# Linear-response and state-specific excitation energies in a continuum solvent

## Model and conventions

Units are SI, $\varepsilon_0$ is the vacuum permittivity and $q_{\rm e}>0$ is the elementary charge. A neutral solute sits in a spherical cavity of radius $a$ inside a linear, isotropic dielectric, and couples to it as a point dipole at the centre. The dielectric has a static relative permittivity $\varepsilon_{\rm st}$ and an optical one $\varepsilon_\infty$, with $\varepsilon_{\rm st}>\varepsilon_\infty>1$. Its polarisation has a fast part, which follows the solute during an excitation, and a slow part, which keeps its ground-state value.

The isolated solute has a spin-free Hamiltonian $H_0$. We keep two real, orthonormal eigenstates, $|g\rangle$ and $|e\rangle$, separated by a gap $\Delta>0$. With the dipole operator $\hat{\boldsymbol\mu}$, define

$$\boldsymbol\mu_g=\langle g|\hat{\boldsymbol\mu}|g\rangle,\qquad \boldsymbol\mu_e=\langle e|\hat{\boldsymbol\mu}|e\rangle,\qquad \boldsymbol\mu_{ge}=\langle g|\hat{\boldsymbol\mu}|e\rangle,\qquad \mathbf d=\boldsymbol\mu_e-\boldsymbol\mu_g .$$

Here $\boldsymbol\mu_{ge}$ is the transition dipole and $\mathbf d$ is the difference dipole. Excitation energies are found to first order in the reaction-field factors $f$ of Problem 1. The premise is that $f|\boldsymbol\mu|^2\ll\Delta$ for each of these dipoles.

## Problem 1. The reaction field

*Find the field that a dielectric of relative permittivity $\varepsilon$ exerts on a dipole $\boldsymbol\mu$ at the centre of the cavity.*

**Solution.** Let the dipole point along the polar axis. The potential has the dipole's singularity at the origin, obeys Laplace's equation elsewhere in each region, and decays at infinity:

$$\phi_{\rm in}=\frac{\mu\cos\theta}{4\pi\varepsilon_0r^2}-Rr\cos\theta,\qquad \phi_{\rm out}=\frac{Ca^3\cos\theta}{r^2}.$$

The second term of $\phi_{\rm in}$ describes a uniform field $R$ along the dipole, the reaction field. Write $P=\mu/(4\pi\varepsilon_0a^3)$. Continuity of the potential at $r=a$ gives $P-R=C$, and continuity of the normal displacement gives $2P+R=2\varepsilon C$.

> **Predict.** Does $R$ grow without bound as $\varepsilon$ increases, or does it saturate?

Eliminating $C$ gives $(2\varepsilon+1)R=2(\varepsilon-1)P$, so

$$\mathbf R=f(\varepsilon)\,\boldsymbol\mu,\qquad f(\varepsilon)=\frac{1}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1}.\tag{1}$$

The factor rises from zero at $\varepsilon=1$ and saturates at $1/(4\pi\varepsilon_0a^3)$. Define the total, fast and slow factors as

$$f_0=f(\varepsilon_{\rm st}),\qquad f_\infty=f(\varepsilon_\infty),\qquad f_{\rm sl}=f_0-f_\infty>0 .$$

## Problem 2. Excitation in a frozen field

*Describe the solvent by a fast field $\mathbf R_\infty$ and a slow field $\mathbf R_{\rm sl}$. For a solute state with mean dipole $\boldsymbol\mu$, take the free energy to be*

$$G=\langle H_0\rangle-\boldsymbol\mu\cdot(\mathbf R_\infty+\mathbf R_{\rm sl})+\frac{|\mathbf R_\infty|^2}{2f_\infty}+\frac{|\mathbf R_{\rm sl}|^2}{2f_{\rm sl}}.\tag{2}$$

*Show that it reproduces Problem 1. Then find the excitation energy when both fields keep their ground-state values.*

**Solution.** Minimising over the fields gives $\mathbf R_\infty=f_\infty\boldsymbol\mu$ and $\mathbf R_{\rm sl}=f_{\rm sl}\boldsymbol\mu$. Their sum is $f_0\boldsymbol\mu$, the static response. If the dipole changes while the slow field is held, the field changes by $f_\infty$ times the change of dipole, which is the optical response. The equilibrium free energy of the ground state is

$$G_g=\langle g|H_0|g\rangle-\tfrac12f_0|\boldsymbol\mu_g|^2 .$$

The field also mixes $|g\rangle$ and $|e\rangle$, with an amplitude of order $f$. Since $\langle H_0\rangle$ is stationary at an eigenstate, and the solvent terms already carry a factor $f$, this mixing changes $G$ at order $f^2$. The dipoles of the isolated solute therefore suffice at first order.

> **Predict.** The ground-state solvation energy carries a factor $\tfrac12$. Will the frozen-field shift of the excitation energy carry it too?

It does not. The $\tfrac12$ comes from the two quadratic terms of (2), the cost of polarising the solvent. With both fields frozen, that cost is the same before and after the excitation and cancels. What remains is the change of dipole in the field $f_0\boldsymbol\mu_g$:

$$E_{\rm fr}=\Delta-f_0\,\boldsymbol\mu_g\cdot\mathbf d .\tag{3}$$

## Problem 3. The state-specific scheme

*In the state-specific (SS) scheme the fast field is equilibrated to the excited state, while the slow field stays at $f_{\rm sl}\boldsymbol\mu_g$. Find the excitation energy, defined as the free energy of this state minus $G_g$.*

**Solution.** Start from the frozen-field excited state of Problem 2 and release the fast field.

> **Predict.** Can this step raise the energy? Which dipole will measure its size: $\boldsymbol\mu_e$, $\mathbf d$ or $\boldsymbol\mu_{ge}$?

Collect the terms of (2) that contain $\mathbf R_\infty$, set $\boldsymbol\mu=\boldsymbol\mu_e$ and complete the square:

$$\frac{|\mathbf R_\infty|^2}{2f_\infty}-\boldsymbol\mu_e\cdot\mathbf R_\infty=\frac{|\mathbf R_\infty-f_\infty\boldsymbol\mu_e|^2}{2f_\infty}-\tfrac12f_\infty|\boldsymbol\mu_e|^2 .$$

At the frozen value $\mathbf R_\infty=f_\infty\boldsymbol\mu_g$, the first term on the right equals $\tfrac12f_\infty|\mathbf d|^2$. At the new equilibrium $\mathbf R_\infty=f_\infty\boldsymbol\mu_e$, it is zero. Hence

$$E_{\rm SS}=\Delta-f_0\,\boldsymbol\mu_g\cdot\mathbf d-\tfrac12f_\infty|\mathbf d|^2 .\tag{4}$$

The added term is negative or zero, and the difference dipole sets its size. It is the **polarisation relaxation**: the free energy released when the fast polarisation moves from its old minimum to its new one.

## Problem 4. The linear-response scheme

*In the linear-response (LR) scheme the fast field follows the instantaneous mean dipole of a slightly disturbed ground state. The excitation energy is $\hbar\omega$, where $\omega$ is the natural frequency of the small oscillation. Find it.*

**Solution.** Write the mean dipole as $\boldsymbol\mu_g+\delta\boldsymbol\mu(t)$. With the slow field held, the solute Hamiltonian is

$$H(t)=\left[H_0-f_0\,\hat{\boldsymbol\mu}\cdot\boldsymbol\mu_g\right]-f_\infty\,\hat{\boldsymbol\mu}\cdot\delta\boldsymbol\mu(t).$$

Use the eigenstates of the bracket as the basis, keeping the labels $g$ and $e$. To first order their gap is $E_{\rm fr}$. Their dipole matrix elements differ from those of the isolated solute at order $f$, which affects the last term of $H(t)$ at order $f^2$.

For a state proportional to $|g\rangle+c(t)|e\rangle$, the change of the mean dipole is

$$\delta\boldsymbol\mu=\frac{\boldsymbol\mu_{ge}\,(c+c^*)+\mathbf d\,|c|^2}{1+|c|^2}.$$

> **Predict.** Which dipole does the fast solvent see when $c$ is small?

It sees the transition dipole. The difference dipole is multiplied by $|c|^2$ and drops out of the linearised problem, leaving $\delta\boldsymbol\mu=\boldsymbol\mu_{ge}(c+c^*)$.

Since $c$ is the ratio of the two amplitudes, the time-dependent Schrödinger equation gives

$$i\hbar\dot c=(H_{ee}-H_{gg})\,c+H_{eg}-H_{ge}\,c^2 .$$

To linear order in $c$, the first term is $E_{\rm fr}c$ and the last term drops out. The middle term is $H_{eg}=-\lambda(c+c^*)$, with $\lambda=f_\infty|\boldsymbol\mu_{ge}|^2$. Thus

$$i\hbar\dot c=E_{\rm fr}\,c-\lambda\,(c+c^*).$$

> **Predict.** Is the first-order shift of $\hbar\omega$ equal to $-\lambda/2$, $-\lambda$ or $-2\lambda$?

Put $c=u+iv$ and separate the real and imaginary parts:

$$\hbar\dot u=E_{\rm fr}\,v,\qquad \hbar\dot v=-(E_{\rm fr}-2\lambda)\,u .$$

For $2\lambda<E_{\rm fr}$ these describe a harmonic oscillation with

$$(\hbar\omega)^2=E_{\rm fr}(E_{\rm fr}-2\lambda).$$

The square root is $E_{\rm fr}-\lambda$ to first order, so

$$E_{\rm LR}=\Delta-f_0\,\boldsymbol\mu_g\cdot\mathbf d-f_\infty|\boldsymbol\mu_{ge}|^2 .\tag{5}$$

Equations (4) and (5) share the frozen-field term and differ in what they add to it:

$$\boxed{\begin{aligned}E_{\rm fr}&=\Delta-f_0\,\boldsymbol\mu_g\cdot(\boldsymbol\mu_e-\boldsymbol\mu_g),\\ E_{\rm LR}&=E_{\rm fr}-f_\infty|\boldsymbol\mu_{ge}|^2,\\ E_{\rm SS}&=E_{\rm fr}-\tfrac12f_\infty|\boldsymbol\mu_e-\boldsymbol\mu_g|^2 .\end{aligned}}$$

Their difference,

$$E_{\rm LR}-E_{\rm SS}=f_\infty\left(\tfrac12|\mathbf d|^2-|\boldsymbol\mu_{ge}|^2\right),\tag{6}$$

is independent of the static permittivity. It vanishes when $|\mathbf d|=\sqrt2\,|\boldsymbol\mu_{ge}|$. For a larger difference dipole the SS energy is the lower one, and for a smaller one the LR energy is lower.

## Problem 5. What the response term means

*Replace the fast field by three quantum oscillators, one for each Cartesian component, with potential energy $|\mathbf R_\infty|^2/(2f_\infty)$ and energy quantum $W$. Keep the slow field at $f_{\rm sl}\boldsymbol\mu_g$. Assume that the matrix elements of the coupling $-\hat{\boldsymbol\mu}\cdot\mathbf R_\infty$ are small compared with $W$ and $|W-\Delta|$. Find the excitation energy by second-order perturbation theory, and identify the SS and LR terms in it.*

**Solution.** By the virial theorem, the mean potential energy of each oscillator in its ground state is $W/4$. Each field component therefore has mean square $f_\infty W/2$. This is also its squared matrix element between zero and one quantum, because the field acting on the oscillator ground state creates one quantum.

Let $E_n$ be the levels of $H_0$. The coupling takes the solute from $n$ to $k$ and excites one oscillator, so level $n$ shifts by

$$\delta E_n=-\frac{f_\infty W}{2}\sum_k\frac{|\langle k|\hat{\boldsymbol\mu}|n\rangle|^2}{W+E_k-E_n}.\tag{7}$$

> **Predict.** The sum has a term with $k=n$ and a term with $k\ne n$. Which of them contains the polarisation relaxation?

The term with $k=n$ is $-\tfrac12f_\infty|\boldsymbol\mu_n|^2$, whatever the value of $W$. The slow field adds $-f_{\rm sl}\,\boldsymbol\mu_g\cdot\boldsymbol\mu_n$. Together they change the gap by

$$-f_{\rm sl}\,\boldsymbol\mu_g\cdot\mathbf d-\tfrac12f_\infty\left(|\boldsymbol\mu_e|^2-|\boldsymbol\mu_g|^2\right)=-f_0\,\boldsymbol\mu_g\cdot\mathbf d-\tfrac12f_\infty|\mathbf d|^2,$$

where we used $|\boldsymbol\mu_e|^2-|\boldsymbol\mu_g|^2=2\boldsymbol\mu_g\cdot\mathbf d+|\mathbf d|^2$. The diagonal terms reproduce the whole SS shift.

The terms with $k\ne n$ involve simultaneous virtual transitions of solute and solvent, and they persist when both permanent dipoles are zero. They define the **dispersion energy**. Their contribution to the gap is

$$\delta_{\rm disp}=-\frac{\lambda W}{2}\left(\frac1{W-\Delta}-\frac1{W+\Delta}\right)=-\lambda\,\frac{W\Delta}{W^2-\Delta^2},$$

and the excitation energy of this model is $E_{\rm SS}+\delta_{\rm disp}$.

> **Predict.** Does $\delta_{\rm disp}$ tend to the LR term $-\lambda$ when the solvent is fast, $W\gg\Delta$?

To decide, first find how the oscillator responds to a prescribed dipole. Its equation of motion is $(\hbar/W)^2\ddot{\mathbf R}_\infty+\mathbf R_\infty=f_\infty\boldsymbol\mu(t)$, so at frequency $\omega$ the reaction-field factor is $f_\infty W^2/(W^2-\hbar^2\omega^2)$. Inserting this factor in Problem 4, at $\hbar\omega=\Delta$, gives the first term of the decomposition

$$\delta_{\rm disp}=-\lambda\,\frac{W^2}{W^2-\Delta^2}+\lambda\,\frac{W}{W+\Delta}.\tag{8}$$

For $W\gg\Delta$ the first term tends to $-\lambda$, the LR term. The second tends to $+\lambda$, so the sum tends to zero in this two-state model.

The LR term is therefore **dispersion-like**. It is the part of the dispersion shift that is governed by the solvent's response at the transition frequency. The LR scheme omits both the second term of (8) and the polarisation relaxation, whereas the SS scheme keeps the relaxation and omits all of $\delta_{\rm disp}$.

## Problem 6. Singlet and triplet excitations

*In a closed-shell ground state, promote one electron from a real orbital $h$ to a real, empty orbital $l$, keeping all orbitals fixed. Find $\boldsymbol\mu_{ge}$ and $\mathbf d$ for the resulting singlet and triplet.*

**Solution.** The other occupied orbitals contribute equally to the mean dipoles of all three states and nothing to the transition dipoles, so two electrons suffice. Let $\chi_S$ be the singlet spin function and $\chi_T$ any of the three triplet spin functions. The states are

$$|g\rangle=h(1)h(2)\,\chi_S,$$

$$|S\rangle=\frac{h(1)l(2)+l(1)h(2)}{\sqrt2}\,\chi_S,\qquad |T\rangle=\frac{h(1)l(2)-l(1)h(2)}{\sqrt2}\,\chi_T .$$

Take a real, spin-free one-electron operator $\hat O=o(1)+o(2)$, with orbital matrix elements $o_{hh}$, $o_{ll}$ and $o_{hl}=o_{lh}$.

> **Predict.** Which changes on going from singlet to triplet: the transition element, the change of the mean value, or both?

For the singlet, each electron contributes $o_{hl}/\sqrt2$ to the transition element. For the triplet, the element contains the overlap of $\chi_S$ with $\chi_T$, which is zero:

$$\langle g|\hat O|S\rangle=\sqrt2\,o_{hl},\qquad \langle g|\hat O|T\rangle=0 .$$

In the mean values of the excited states, the cross terms contain the overlap of $h$ with $l$ and vanish. Both excited states have the mean value $o_{hh}+o_{ll}$, against $2o_{hh}$ in the ground state. Choosing $o=-q_{\rm e}\mathbf r$ gives

$$\boldsymbol\mu_{gS}=-\sqrt2\,q_{\rm e}\,\mathbf r_{hl},\qquad \boldsymbol\mu_{gT}=0,\qquad \mathbf d=-q_{\rm e}(\mathbf r_{ll}-\mathbf r_{hh}).\tag{9}$$

The difference dipole is the same for both spin states, and the transition dipole is not.

The zero extends beyond this orbital picture. The charge-density operator commutes with the total spin squared, so its matrix element between any singlet and any triplet vanishes at every point in space. A small triplet amplitude then produces no oscillating charge at linear order, whatever the shape of the cavity. For a singlet–triplet excitation,

$$E_{\rm LR}=E_{\rm fr},\qquad E_{\rm SS}=E_{\rm fr}-\tfrac12f_\infty|\mathbf d|^2 .\tag{10}$$

The same rule removes the terms of (7) that link the triplet with the ground state. If further triplets are added to the model, it does not remove the dispersion terms that link one triplet with another.

## Problem 7. The dipoles of a naphthalene model

*Model naphthalene by ten sites at the corners of two regular hexagons that share an edge, with an assumed bond length $b$ of 1.4 Å. Each site carries a core charge $+q_{\rm e}$ and one orbital. The orbitals are orthonormal, and the position operator is diagonal in them. Ten non-interacting electrons move with zero site energies and a matrix element $-t$ between bonded sites (the Hückel model), with an assumed $t$ of 2.5 eV. The sites are listed in order around the perimeter, and the shared edge joins 4a to 8a.*

| Site $j$ | 1 | 2 | 3 | 4 | 4a | 5 | 6 | 7 | 8 | 8a |
|---|---|---|---|---|---|---|---|---|---|---|
| $x_j/(\sqrt3\,b)$ | 1/2 | 1 | 1 | 1/2 | 0 | −1/2 | −1 | −1 | −1/2 | 0 |
| $y_j/b$ | 1 | 1/2 | −1/2 | −1 | −1/2 | −1 | −1/2 | 1/2 | 1 | 1/2 |

*Find $\boldsymbol\mu_g$, $\mathbf d$ and $\boldsymbol\mu_{ge}$ for excitation from the highest occupied to the lowest empty orbital.*

**Solution.** An orbital has energy $-\kappa t$ if, at every site, the coefficients on the bonded neighbours add up to $\kappa$ times the coefficient on that site. Try two orbitals with nodes at the shared sites:

| Site $j$ | 1 | 2 | 3 | 4 | 4a | 5 | 6 | 7 | 8 | 8a |
|---|---|---|---|---|---|---|---|---|---|---|
| $h_j$ | $A$ | $B$ | $-B$ | $-A$ | 0 | $A$ | $B$ | $-B$ | $-A$ | 0 |
| $l_j$ | $A$ | $-B$ | $-B$ | $A$ | 0 | $-A$ | $B$ | $B$ | $-A$ | 0 |

For $h$, the conditions reduce to $B=\kappa A$ and $A-B=\kappa B$, so $\kappa^2+\kappa=1$. Take the positive root. The orbital $l$ then satisfies its conditions with $-\kappa$ in place of $\kappa$. With the normalisation $4(A^2+B^2)=1$,

$$\kappa=\frac{\sqrt5-1}{2},\qquad A=\frac{1}{2\sqrt{1+\kappa^2}},\qquad B=\kappa A .$$

Diagonalising the full Hamiltonian gives five levels at −2.30, −1.62, −1.30, −1 and −0.618 times $t$, and five at the opposite values. The fifth is $-\kappa t$, so $h$ is the highest occupied orbital and $l$ the lowest empty one. Without electron interaction the singlet and the triplet share the gap $\Delta=2\kappa t$, which is 3.09 eV.

> **Predict.** Compare the two rows of the orbital table. Does the excitation move charge from any site to another?

It does not, because $h_j^2=l_j^2$ at every site. Equation (9) gives $\mathbf d=0$. The model is also symmetric under inversion through its centre. Each of its non-degenerate orbitals is therefore even or odd, the ground-state density is even, and $\boldsymbol\mu_g=0$.

The product $h_jl_j$ does not vanish. Summing it with the coordinates gives

$$\sum_jh_jl_jx_j=0,\qquad \sum_jh_jl_jy_j=4\left(A^2-\frac{B^2}{2}\right)b=\frac{2-\kappa^2}{2(1+\kappa^2)}\,b .$$

By (9), the singlet has a transition dipole along the short axis, of magnitude 5.57 debye in this model. The triplet has none.

## Problem 8. The singlet–triplet excitation of naphthalene in solution

*Place the model in a cavity of assumed radius 4 Å, in a solvent with assumed permittivities $\varepsilon_{\rm st}$ = 36 and $\varepsilon_\infty$ = 2.*

*(a) Find the solvent shift of the singlet–triplet excitation in both schemes, and compare it with that of the singlet excitation.*

*(b) Break the inversion symmetry by lowering the energy of site 1 by an assumed $U$ = 1 eV, and repeat the calculation for the triplet.*

**Solution.** (a) For a dipole of one debye, equation (1) gives $f_0\mu^2$ = 9.35 meV and $f_\infty\mu^2$ = 3.90 meV.

> **Predict.** Which of the three solvent terms survive for the triplet, and which for the singlet?

The frozen-field and relaxation terms vanish for both states, since $\mathbf d=0$. The response term vanishes for the triplet by spin. For the singlet–triplet excitation of the naphthalene model, to first order in the coupling,

$$E_{\rm LR}=E_{\rm SS}=\Delta .$$

For the singlet the response term survives, with $\lambda$ = 121 meV and an expansion parameter $\lambda/\Delta$ of 0.039. The LR scheme thus lowers the excited singlet by this $\lambda$ relative to the triplet, while the SS scheme leaves their separation unchanged.

(b) The two schemes agree for the triplet in (a) for two separate reasons: spin removes the LR term, and the unchanged charge distribution removes the SS term.

> **Predict.** Which of these two zeros survives the change of site energy?

Number the new orbitals $k=1,2,\dots$ by rising energy. Their centroids $\bar{\mathbf r}_k$ follow from the Hellmann–Feynman theorem: add $\boldsymbol\eta\cdot\mathbf r_j$ to each site energy and differentiate level $k$ with respect to $\boldsymbol\eta$ at $\boldsymbol\eta=0$. The core charges have no dipole about the centre, so

$$\boldsymbol\mu_g=-2q_{\rm e}\sum_{k=1}^{5}\bar{\mathbf r}_k,\qquad \mathbf d=-q_{\rm e}(\bar{\mathbf r}_6-\bar{\mathbf r}_5).$$

Numerical diagonalisation gives the $(x,y)$ components

- $\boldsymbol\mu_g$ = (0.089, -1.196) debye,
- $\mathbf d$ = (-2.342, 0.116) debye.

The gap of the isolated solute is now 3.08 eV, and the expansion parameter $f_0|\boldsymbol\mu_e|^2/\Delta$ is 0.019. The added site energy is spin-free, so $\boldsymbol\mu_{gT}$ is still zero and (10) applies. The table collects the model's results in meV, with each shift measured from the corresponding gap of the isolated solute.

| Excitation | Frozen-field term | Response term | Relaxation term | LR shift | SS shift |
|---|---|---|---|---|---|
| Triplet, $U=0$ | 0 | 0 | 0 | 0 | 0 |
| Singlet, $U=0$ | 0 | -120.9 | 0 | -120.9 | 0 |
| Triplet, site 1 lowered | 3.2 | 0 | -10.7 | 3.2 | -7.5 |

The response term of the singlet–triplet excitation vanishes with or without inversion symmetry. In the symmetric naphthalene model the other two terms vanish as well, and neither scheme shifts the excitation. With site 1 lowered, the state-specific energy lies 10.7 meV below the linear-response energy, and by (6) this whole difference is the polarisation relaxation $\tfrac12f_\infty|\boldsymbol\mu_e-\boldsymbol\mu_g|^2$.

The solvent shift of the singlet–triplet excitation is plotted for both schemes against the lowering $U$ of site 1, with $a$ = 4 Å, $\varepsilon_{\rm st}$ = 36 and $\varepsilon_\infty$ = 2 held fixed. Both shifts vanish in the symmetric model at $U=0$. The LR curve is the frozen-field term alone, and the SS curve lies below it by the polarisation relaxation, which grows as the broken symmetry gives the excitation a difference dipole.

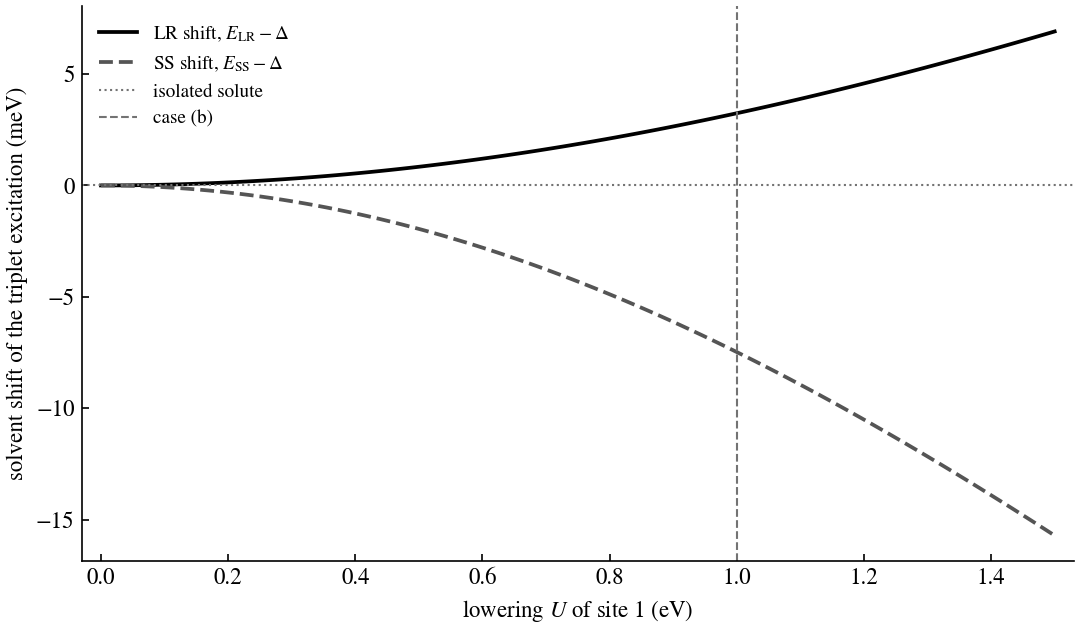

